EFFECTIVE CAPACITANCE OF A WIRE LOAD, AND ITS RESPONSE TO CHANGES

Result

A gate drives a local metal wire, modelled as a pi load: a capacitor C₁ to ground at the gate output, a resistor R along the wire, and a capacitor C₂ to ground at the far end. All three are constant and both capacitors start uncharged. The gate output is a linear ramp, V(t) = V₀ t/T for 0 ≤ t ≤ T.

The effective capacitance C_eff is the single grounded capacitor that takes the same charge from the same ramp between t = 0 and t = T. It is

C_eff = C₁ + C₂ S(x), with S(x) = 1 − (1 − e^(−x))/x, x = T/τ, τ = R C₂.

S is the fraction of V₀ that the far end has reached when the ramp ends.

Question

A model wire has the assumed values C₁ = 1 fF, C₂ = 2 fF and R = 2000 Ω, and the assumed ramp duration is T = 8 ps. One quantity is changed at a time, the others being held:

(a) R is doubled.
(b) T is halved.
(c) C₂ is doubled.
(d) C₁ is doubled.

In which direction does C_eff move, and how far?

Answer by reasoning

Let K = C₂ S(x) be the far capacitor's contribution before the change. Two facts, proved below, are enough to bracket the effects:

Fact 1. S(x) increases with x.
Fact 2. At fixed R and T, C₂ S(T/(R C₂)) increases with C₂.

(a) A larger R makes the far end lag further behind the ramp, so C₂ holds less charge at time T. C_eff falls. Doubling R replaces x by x/2. By Fact 2, applied to a doubling of C₂, C₂ S(x/2) exceeds half of C₂ S(x), so more than half of K survives. The fall is less than K/2.

(b) Halving T leaves the far end less time to follow. It also replaces x by x/2, with C₂ unchanged, so C_eff falls by the same amount as in (a).

(c) A larger C₂ lowers the far-end voltage, which increases the current through R. C_eff rises. The contribution becomes twice C₂ S(x/2), which by Fact 1 is less than twice K. The rise is less than K.

(d) C₁ sits directly on the ramp and does not enter τ. C_eff rises by exactly the capacitance added.

Answer by calculation

Before any change, τ = 4 ps, x = 2 and S = 0.568. Hence K = 1.14 fF and C_eff = 2.14 fF.

(a) R doubled: C_eff = 1.74 fF, a fall of 0.400 fF. The bound K/2 is 0.568 fF.
(b) T halved: C_eff = 1.74 fF, the same fall.
(c) C₂ doubled: C_eff = 2.47 fF, a rise of 0.336 fF, although 2 fF was added.
(d) C₁ doubled: C_eff = 3.14 fF, a rise of 1 fF.

In this model, a capacitance added at the far end therefore counts for 17 % of its value in case (c), while one added at the near end counts in full.

Proof of the result

Let v(t) be the far-end voltage. The current through R charges C₂:

(V − v)/R = C₂ dv/dt, or τ dv/dt + v = V₀ t/T, with v(0) = 0.

The solution is

v(t) = (V₀/T) [t − τ(1 − e^(−t/τ))].

Substitution confirms it: τ dv/dt = (V₀/T) τ(1 − e^(−t/τ)), and adding v leaves V₀ t/T.

At t = T the near capacitor holds C₁V₀ and the far one holds C₂ v(T). Since both started empty, the gate has delivered

Q = C₁V₀ + C₂V₀ [1 − (τ/T)(1 − e^(−T/τ))].

A single capacitor C_eff on the same ramp takes Q = C_eff V₀. Equating the charges and dividing by V₀ gives the result.

Proof of the two facts

Fact 1. The subtracted term in S is an average of exponentials:

(1 − e^(−x))/x = ∫₀¹ e^(−xu) du.

For every u > 0 the integrand decreases as x grows, so the integral decreases and S increases. The integral is below 1 for x > 0, so S is positive.

Fact 2. The solution for v can be written v(t) = V₀ (t/T) S(t/τ). A larger C₂ means a larger τ, so by Fact 1 v(t) is lower at every time 0 < t ≤ T. The current (V − v)/R is then higher at each of these times, and so is its integral over the ramp. That integral is the charge on C₂, equal to V₀C₂S(T/τ), which proves the fact.

A ceiling for case (c)

Because v(t) is positive for t > 0, the current through R stays below V₀ t/(R T). Integrating from 0 to T shows that the far charge is less than V₀T/(2R). Therefore

C_eff < C₁ + T/(2R)

for every finite C₂. For the model wire this ceiling is 3 fF: with R and T held, no enlargement of the far capacitor can raise C_eff to that value.

Both curves of C_eff against C₂ rise ever more slowly, each staying below its own ceiling C₁ + T/(2R). They are drawn for the model wire's R = 2000 Ω and for twice that resistance, with C₁ = 1 fF and T = 8 ps held fixed. The curve for the doubled resistance lies lower throughout, as in case (a).

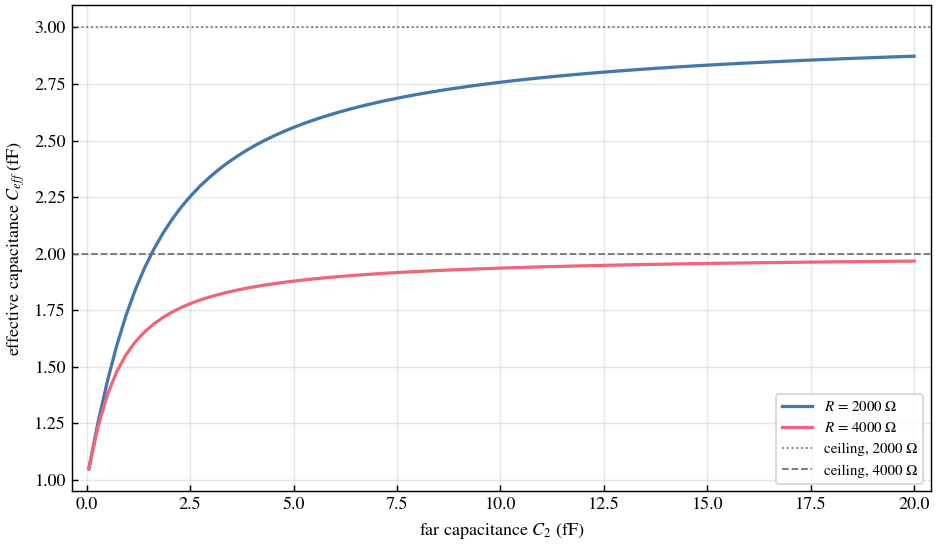

